Flicker noise left after offset calibration of a DRAM sense amplifier

Offset calibration stores the input error of a sense amplifier and subtracts it when a cell is read. A constant offset cancels. Flicker noise drifts between the two moments, and the drift remains as a random error. This tutorial calculates its variance, first with a mistake in the lower limit of an integral and then without it.

1. Model and conventions

The differential input noise v(t) has the one-sided power spectral density S(f) = κ/f for f > 0, where f is in Hz and κ is in V². One-sided means that the variance is the integral of S over positive frequencies.

Calibration and sensing both weight the noise with the same one-pole window of time constant τ:

y(t) = ∫₀^∞ (1/τ) exp(−s/τ) v(t − s) ds

The window has unit area, so a constant offset appears in full in both readings and drops out of their difference. Its squared gain at frequency f is

|H(f)|² = 1/[1 + (2πfτ)²].

Sensing takes place a time T after calibration. The error is e = y(t + T) − y(t). Subtracting a copy delayed by T multiplies the squared gain by

|1 − exp(−i2πfT)|² = 2[1 − cos(2πfT)].

The error variance is therefore

σ² = ∫₀^∞ (κ/f) · 2[1 − cos(2πfT)] / [1 + (2πfτ)²] df.   (1)

The setting is one calibration per refresh interval of 7.8 µs, with sensing at the end of the interval, so T = 7.8 µs. The model amplifier has an assumed window time constant τ = 1 ns and an assumed noise coefficient κ = 0.001 mV². The ratio r = T/τ is then 7800, and the calculation is for r ≫ 1.

2. A wrong attempt

WRONG: this section contains one mistake, and its answer is wrong.

"The spectrum κ/f grows without bound towards f = 0, and the integral of κ/f diverges there. Integral (1) therefore needs a low-frequency cutoff. Calibration is renewed after every time T, so it removes everything slower than 1/T. I set the lower limit to f_L = 1/T:

σ_W² = ∫ from 1/T to ∞ of (κ/f) · 2[1 − cos(2πfT)] / [1 + (2πfτ)²] df.   (2)

With u = 2πfT this becomes

σ_W² = 2κ ∫ from 2π to ∞ of (1 − cos u) / [u(1 + u²/r²)] du.

The part without the cosine gives ½ ln[1 + r²/(2π)²], which tends to ln[r/(2π)] for r ≫ 1. For the cosine part I use the cosine integral, Ci(z) = −∫ from z to ∞ of (cos u)/u du. As r grows, the integral of cos u / [u(1 + u²/r²)] from 2π to ∞ tends to −Ci(2π). Hence

σ_W² = 2κ [ln(T/(2πτ)) + Ci(2π)] = 2κ [ln(T/τ) − 1.86].

For the model amplifier the rms error is σ_W = 0.119 mV."

End of the wrong attempt.

3. The symptom

Repeat the attempt with the cutoff f_L = a/T, where a is any positive number with 2πa ≪ r. The same steps give

σ_W² = 2κ · B(a),  B(a) = ln[T/(2πaτ)] + Ci(2πa).   (3)

For the model amplifier:

a = 10:    B = 4.821,  rms error 0.09820 mV
a = 1:     B = 7.101,  rms error 0.1192 mV
a = 1/10:  B = 9.442,  rms error 0.1374 mV
a → 0:     B = 9.539,  rms error 0.1381 mV

Two things give the mistake away.

First, the answer depends on a, and a describes no part of the circuit. The window is fixed by τ, the delay by T and the noise by κ. Moving f_L changes none of these, yet it changes the predicted error.

Second, the answer stays finite as the cutoff is withdrawn. For small z, Ci(z) = γ + ln z plus terms that vanish with z, where γ = 0.5772 is Euler's constant. The logarithms of a in (3) cancel, and B tends to ln(T/τ) + γ. If the integral diverged at f = 0, B would grow without bound instead. The stated reason for the cutoff is false.

4. The faulty line

The faulty line is (2), in its lower limit. The argument for that limit examined κ/f alone, but the integrand of (1) also contains the subtraction factor. For 2πfT ≪ 1,

2[1 − cos(2πfT)] ≈ (2πfT)²,

so the integrand behaves as 4π²κT²f. It goes to zero at f = 0, and the integral converges there without help.

The claim that calibration removes everything slower than 1/T fails as well. At f = 1/(2T) the noise reverses its sign between calibration and sensing. The subtraction factor is then 2(1 − cos π) = 4, its largest possible value. The cutoff at 1/T deletes this frequency together with the slow noise that really cancels.

The integrand of (1) is nowhere negative, so any positive cutoff makes the predicted variance too small.

5. The mended derivation

Keep the lower limit at zero and substitute x = 2πfτ in (1). Since df/f = dx/x and 2πfT = rx,

σ² = 2κ J(r),  J(r) = ∫₀^∞ [1 − cos(rx)] / [x(1 + x²)] dx.   (4)

Step 1: split the fraction.

1/[x(1 + x²)] = 1/x − x/(1 + x²)

The two parts diverge separately at large x, so integrate both up to a common limit X and let X grow at the end.

Step 2: integrate the first part. The standard identity

∫₀^z (1 − cos u)/u du = γ + ln z − Ci(z)

with z = rX gives γ + ln r + ln X − Ci(rX).

Step 3: integrate the second part. It contributes

−½ ln(1 + X²) + ∫₀^X x cos(rx)/(1 + x²) dx.

Step 4: let X → ∞. The difference ln X − ½ ln(1 + X²) tends to zero, and so does Ci(rX). What remains is

J(r) = ln r + γ + C(r),  C(r) = ∫₀^∞ x cos(rx)/(1 + x²) dx.   (5)

Step 5: bound the remainder. Write g(x) = x/(1 + x²) and integrate by parts twice. The first boundary term vanishes at both ends. With g′(0) = 1 the result is

C(r) = −(1/r²) [1 + ∫₀^∞ g″(x) cos(rx) dx].

The derivative g′(x) = (1 − x²)/(1 + x²)² falls from 1 at x = 0 to −1/8 at x = √3, then rises to 0. The integral of |g″| is the sum of this fall and this rise, 9/8 + 1/8 = 5/4. Therefore

|C(r)| ≤ 9/(4r²).

For r = 7800 the bound is 3.7 × 10⁻⁸, to be compared with ln r + γ = 9.539. Dropping C(r) for T ≫ τ gives the result:

σ² = 2κ [ln(T/τ) + γ],  γ = 0.5772.   (6)

No cutoff frequency appears. The delay T sets the low-frequency end of the noise that matters, through the subtraction factor, and the window τ sets the high-frequency end.

What if the noise spectrum of the amplifier really does end at some low frequency f₀? Because 1 − cos z ≤ z²/2 and |H|² ≤ 1, the part of (1) below f₀ is at most

∫₀^f₀ (κ/f)(2πfT)² df = 2κ(πf₀T)².

Result (6) therefore needs no knowledge of f₀ as long as (πf₀T)² is small compared with ln(T/τ) + γ.

6. Size of the error in the setting

For T = 7.8 µs and the assumed τ and κ, result (6) gives

σ² = 0.0191 mV²,  σ = 0.138 mV.

The wrong attempt gave σ_W = 0.119 mV. It understates the variance by 25.6 % and the rms error by 13.7 %. Both percentages depend on the assumed τ but not on κ, because κ cancels in the ratios.

The missing variance can be written directly. For r ≫ 1 the deleted band from 0 to 1/T contributes

σ² − σ_W² = 2κ [γ + ln(2π) − Ci(2π)],

where the bracket equals 2.44.

This difference does not depend on T. Changing the calibration interval does not repair the wrong formula.

T, the delay between calibration and sensing, is varied on a logarithmic axis in the plot of σ² and σ_W², with τ = 1 ns and κ = 0.001 mV² held fixed. Both variances rise as parallel straight lines, and the wrong one stays below the result (6) by the same amount at every delay shown.

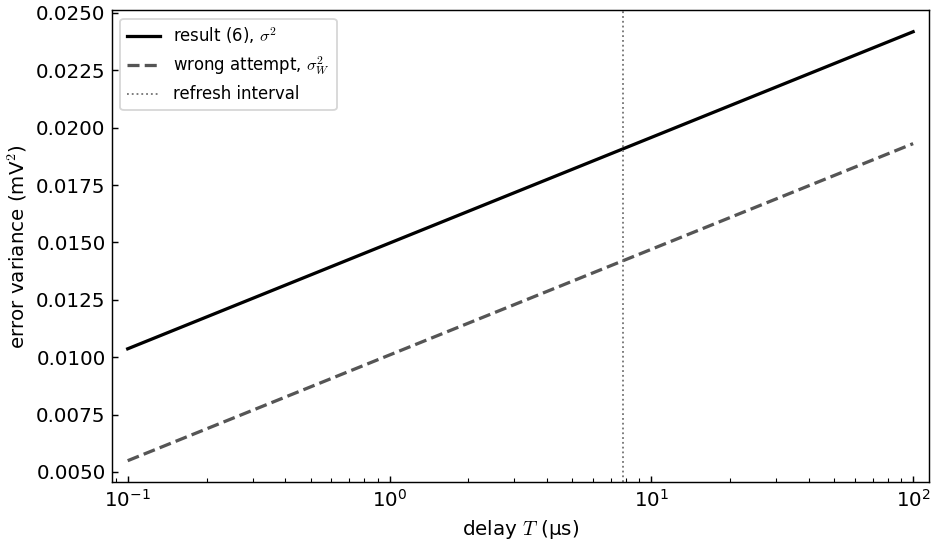

The mistake costs more when the formula is used in reverse, to choose a calibration interval. Solving (6) for the delay at a permitted rms error σ gives

T = τ exp[σ²/(2κ) − γ].

The wrong formula has the constant −1.86 in place of +0.5772. For the same permitted error it returns an interval longer by the factor

exp[γ + ln(2π) − Ci(2π)] = 11.4.

Read the other way, the rms error of 0.119 mV that the wrong attempt predicts for 7.8 µs belongs to a delay of 0.681 µs.

7. Using the result

Result (6) grows logarithmically with the delay. Multiplying T by a factor m adds 2κ ln m to the variance, whatever the starting delay, provided T ≫ τ before and after. If the model amplifier is calibrated once in ten refresh intervals and senses at the end of the tenth, its rms error rises from 0.138 mV to 0.154 mV.

To avoid the slip in similar problems, write the complete integrand, including every subtraction, before judging convergence. Then expand it at f = 0. For κ/f noise, a difference of two equally weighted readings supplies a factor f², which leaves an integrand proportional to f. A single reading supplies no such factor: its integrand stays κ/f at low frequency, and its variance does depend on where the spectrum ends.